\section*{Capacitive coil voltage across the window sheath: limits and scaling}

\subsection*{Model}

A coil conductor lies against a dielectric wall of thickness $d$ and relative permittivity $\varepsilon_r$. Its local potential has amplitude $V$ and angular frequency $\omega$. A sheath of width $s$ separates the wall from the plasma. Units are SI, with the electron temperature $T_e$ in volts. Premises:
\begin{enumerate}
\item Wall and sheath are planar: $d$ and $s$ are small against the tube radius and the conductor width. The plasma is a conductor at zero rf potential.
\item The sheath edge holds Maxwellian electrons and singly charged positive ions of mass $M$ and density $n_s$, and no negative ions. The ion current density is the Bohm value $J_i=en_s(eT_e/M)^{1/2}$. Both $n_s$ and $T_e$ are independent of $V$.
\item Ions cross without collisions in a time $\tau$ with $\omega\tau\gg1$, so they respond to the mean field.
\item The sheath is a linear capacitor, $\varepsilon_0/s$ per area, with a sinusoidal voltage of amplitude $V_s\gg T_e$. Its width is that of an electron-free ion layer holding the mean drop $\bar V$, with field and ion energy set to zero at the edge.
\end{enumerate}

The insulating wall draws no mean current. Equate $J_i$ to the cycle average of the electron current $en_s(eT_e/2\pi m_e)^{1/2}\exp[-(\bar V+V_s\cos\omega t)/T_e]$:
\begin{equation}
\bar V=T_e\ln\left[\sqrt{\frac{M}{2\pi m_e}}\,I_0\!\left(\frac{V_s}{T_e}\right)\right]
\simeq V_s+\frac{T_e}{2}\ln\frac{MT_e}{4\pi^2m_eV_s}.
\label{eq:mean}
\end{equation}
Here $I_0$ is the modified Bessel function, expanded for large argument. The model keeps the leading term, $\bar V=V_s$.

Let $\phi(z)$ be the mean drop at distance $z$ from the sheath edge. Poisson's equation, $\varepsilon_0\phi''=J_i(M/2e\phi)^{1/2}$, gives $\phi=V_s(z/s)^{4/3}$ and the Child law
\begin{equation}
s=KV_s^{3/4},\qquad
K=\frac23\left(\frac{\varepsilon_0}{J_i}\right)^{1/2}\left(\frac{2e}{M}\right)^{1/4}
=\frac{\kappa\lambda_D}{T_e^{3/4}},
\label{eq:child}
\end{equation}
with $\kappa=2^{5/4}/3$ and $\lambda_D=(\varepsilon_0T_e/en_s)^{1/2}$. The ion speed grows as $z^{2/3}$, so $\tau=3s(M/2eV_s)^{1/2}$.

Wall and sheath carry the same displacement current. With the equivalent vacuum thickness $\delta=d/\varepsilon_r$, the wall voltage is $V_w=V_s\delta/s$. Adding the two voltages,
\begin{equation}
V=V_s+\frac{d}{\varepsilon_rK}\,V_s^{1/4}.
\label{eq:divider}
\end{equation}
The right side rises monotonically from zero without bound, so each $V$ has one solution. The frequency cancels, and at fixed $n_s$ and $T_e$ so does the ion mass.

\subsection*{Dimensional analysis}

Equation~\eqref{eq:divider} links four quantities, $V$, $V_s$, $\delta$ and $K$, built from two dimensions, voltage and length. Two dimensionless groups remain. The voltage scale is the sheath voltage at which $s=\delta$:
\begin{equation}
V_*=\left(\frac{\delta}{K}\right)^{4/3}
=T_e\left(\frac{\delta}{\kappa\lambda_D}\right)^{4/3}
\propto\delta^{4/3}n_s^{2/3}T_e^{1/3}.
\label{eq:scale}
\end{equation}
With $v=V/V_*$ and $x=V_s/V_*$,
\begin{equation}
v=x+x^{1/4}.
\label{eq:reduced}
\end{equation}
The width ratio $r=s/\delta=x^{3/4}$ gives the solution in parametric form:
\begin{equation}
v=r^{1/3}(1+r),\qquad \frac{V_s}{V}=\frac{r}{1+r}.
\label{eq:param}
\end{equation}
Small $v$ means low voltage, a thick wall, low permittivity, high density or high $T_e$. Large $v$ means the reverse.

\subsection*{Small $v$: the wall takes the voltage}

Put $y=x^{1/4}=V_w/V_*$. Iterating $y=v-y^4$ gives $y=v-v^4+4v^7-22v^{10}+\dots$ Since $x=v-y$,
\begin{equation}
V_s=\left(\frac{KV}{\delta}\right)^4\left(1-4v^3+22v^6-\dots\right),\qquad
\left(\frac{KV}{\delta}\right)^4=\frac{32}{81}\,\frac{\varepsilon_0^2V^4}{e^2n_s^2T_e\delta^4}.
\label{eq:small}
\end{equation}
The width is $s=\delta v^3(1-3v^3+\dots)$. To leading order the wall fixes the rf field in the sheath, $V_s/s=V/\delta$. The Child law makes this field proportional to $V_s^{1/4}$, hence the fourth power.

\subsection*{Large $v$: the sheath takes the voltage}

The small parameter is $\eta=v^{-3/4}=\delta/(KV^{3/4})$. The fraction $f=V_s/V$ obeys $f=1-\eta f^{1/4}$. Iterating from $f=1$,
\begin{equation}
V_s=V\left(1-\eta+\frac{\eta^2}{4}+\frac{\eta^3}{32}+\dots\right).
\label{eq:large}
\end{equation}
The width is $s=KV^{3/4}(1-3\eta/4+\dots)$. As $V$ grows at fixed $\delta$ and $K$, the ratio $V_s/V$ tends to one, yet the difference grows without bound:
\begin{equation}
V-V_s=\frac{\delta V^{1/4}}{K}\left(1-\frac{\eta}{4}+\dots\right).
\end{equation}

The inverse of $v=y+y^4$ has its finite branch points where $1+4y^3=0$. All three lie at $|v|=v_c=3/4^{4/3}=0.472$. Series~\eqref{eq:small} therefore converges for $v<v_c$ and series~\eqref{eq:large} for $v>v_c$.

\subsection*{Local exponents}

Differentiating \eqref{eq:reduced},
\begin{equation}
m=\frac{\partial\ln V_s}{\partial\ln V}=\frac{4(1+r)}{1+4r}.
\label{eq:exponent}
\end{equation}
Because $V_s=V_*\,x(V/V_*)$, the exponent with respect to $V_*$ is $1-m=-3/(1+4r)$. Equation~\eqref{eq:scale} then gives the rest, each at fixed other parameters:
\begin{center}
\begin{tabular}{cccc}
\hline
$p$ & $\partial\ln V_s/\partial\ln p$ & $r\ll1$ & $r\gg1$\\
\hline
$V$ & $4(1+r)/(1+4r)$ & $4-12r$ & $1+3/(4r)$\\
$d$ or $1/\varepsilon_r$ & $-4/(1+4r)$ & $-4+16r$ & $-1/r$\\
$n_s$ & $-2/(1+4r)$ & $-2+8r$ & $-1/(2r)$\\
$T_e$ & $-1/(1+4r)$ & $-1+4r$ & $-1/(4r)$\\
\hline
\end{tabular}
\end{center}

\subsection*{Crossovers}

\begin{itemize}
\item The asymptotes $x=v^4$ and $x=v$ intersect at $v=1$.
\item The voltage divides equally at $r=1$, that is $v=2$. Solved for voltage, thickness or density, this condition reads
\begin{equation}
V_\times=2V_*,\qquad
d_\times=\varepsilon_rK\left(\frac V2\right)^{3/4},\qquad
n_\times=\frac{2\varepsilon_0V^{3/2}}{9e\delta^2T_e^{1/2}}.
\label{eq:cross}
\end{equation}
\item The exponent $m$ passes its midpoint $5/2$ at $r=1/4$. There $v=v_m=5/4^{4/3}=0.787$ and $V_s=V/5$.
\end{itemize}

The last point also marks the largest ion energy flux to the wall, $J_iV_s$, as the density varies. The exponent of this flux with respect to $n_s$ is $1-2/(1+4r)$. Raising $n_s$ lowers $r$, so the exponent falls from $+1$ to $-1$ and vanishes at $r=1/4$.

The leading correction in \eqref{eq:large} is below one tenth for $v>10^{4/3}$. That in \eqref{eq:small} is below one tenth for $v<40^{-1/3}$, where $x<v^4<40^{-4/3}$. Premise 4 demands at least $V_s>T_e$. By \eqref{eq:scale}, a necessary condition for such a fourth-power range within the model is
\begin{equation}
\frac{\delta}{\lambda_D}>40\kappa=31.7.
\label{eq:window}
\end{equation}

\subsection*{Numbers: quartz tube in oxygen}

Take a wall of $d=3$ mm, $V=500$ V and $\mathrm{O_2^+}$ ions with $M=32$ amu. Assume an isotropic wall with $\varepsilon_r=4$, and assume $T_e=3$ V, $n_s=10^{17}\,\mathrm{m^{-3}}$ and $\omega/2\pi=27$ MHz. The results are those of this model.

The scales are $\delta=0.750$ mm, $\lambda_D=40.7\,\mu\mathrm{m}$ and $V_*=199$ V, so $v=2.51$. Solving \eqref{eq:reduced},
\begin{equation}
V_s=283\ \mathrm{V},\qquad V_w=217\ \mathrm{V},\qquad s=0.977\ \mathrm{mm}.
\end{equation}
For premises 3 and 4, $\omega\tau=12.0$ and $V_s/T_e=94.3$. The term dropped from \eqref{eq:mean} is $4.1$ V.

Since $v>v_c$, series~\eqref{eq:large} applies, with $\eta=0.501$. Its first correction gives $250$ V and its second brings this to $281$ V.

The operating point lies just on the sheath side of equal division: $V_\times=398$ V, $d_\times=3.56$ mm and $n_\times=1.41\,n_s$. The local exponents are $1.48$ for $V$, $-0.644$ for $d$, $-0.322$ for $n_s$ and $-0.161$ for $T_e$. Replacing the assumed permittivity by the compiled static value for crystalline quartz along the $c$ axis, $4.6368$ (Crystal data cards), raises $V_s$ to $309$ V.

The correction $\eta$ falls to one tenth at $V=4.28$ kV. At the other end, $\delta/\lambda_D=18.4$ violates \eqref{eq:window}. With these parameters, lowering $V$ takes the sheath out of premise 4 before the correction to the fourth-power law falls to one tenth.

The coil voltage $V$ is varied in the figure, which shows $V_s$ at fixed $\delta=0.750$ mm, $n_s=10^{17}\,\mathrm{m^{-3}}$ and $T_e=3$ V. The solution bends from the fourth-power law toward $V_s=V$ and stays below both asymptotes, which meet at $V_*=199$ V; the voltage divides equally at $V_\times=398$ V. The curve reaches $V_s=T_e$ at $V=73$ V, so its lowest part, where it comes closest to the fourth-power law, lies outside premise 4.

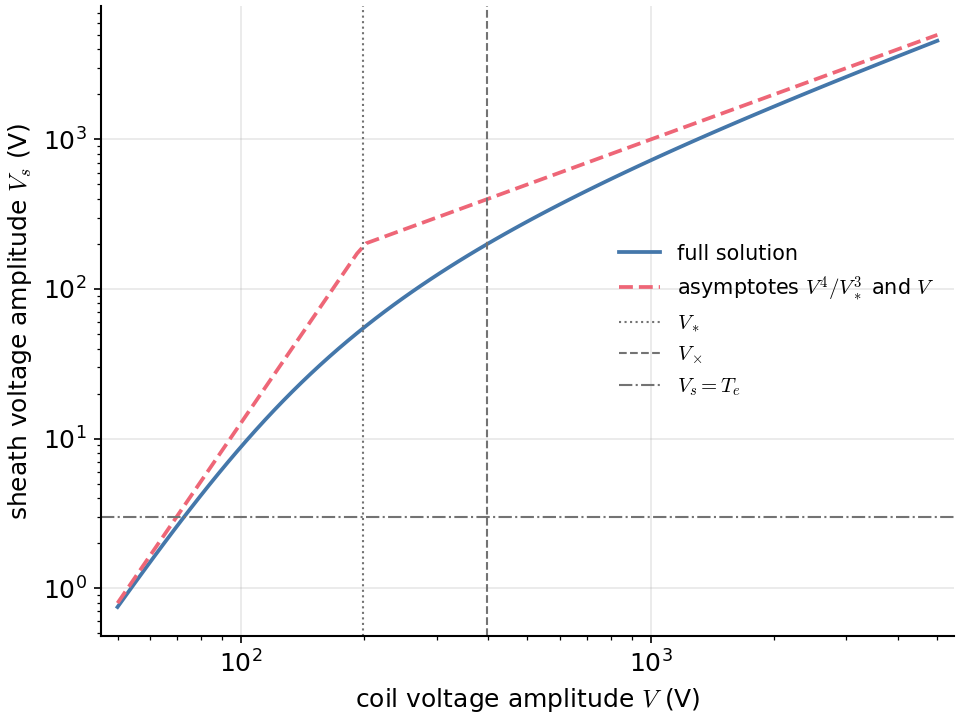

The table varies the density at fixed $V$ and $T_e$. Its last row is the flux maximum, at $(v/v_m)^{3/2}$ times the assumed density.
\begin{center}
\begin{tabular}{cccccccc}
\hline
density factor & $V_*$ (V) & $v$ & $V_s$ (V) & $s$ (mm) & $m$ & $J_iV_s$ (W/cm$^2$) & $\omega\tau$\\
\hline
$1/10$ & $42.8$ & $11.7$ & $424$ & $4.18$ & $1.13$ & $0.204$ & $42.1$\\
$1$ & $199$ & $2.51$ & $283$ & $0.977$ & $1.48$ & $1.36$ & $12.0$\\
$5.70$ & $635$ & $0.787$ & $100$ & $0.188$ & $2.50$ & $2.75$ & $3.89$\\
\hline
\end{tabular}
\end{center}
Raising the density thins the sheath, moves voltage onto the wall and lowers the ion impact energy $eV_s$. It also lowers $\omega\tau$, so premise 3 bounds the density range from above.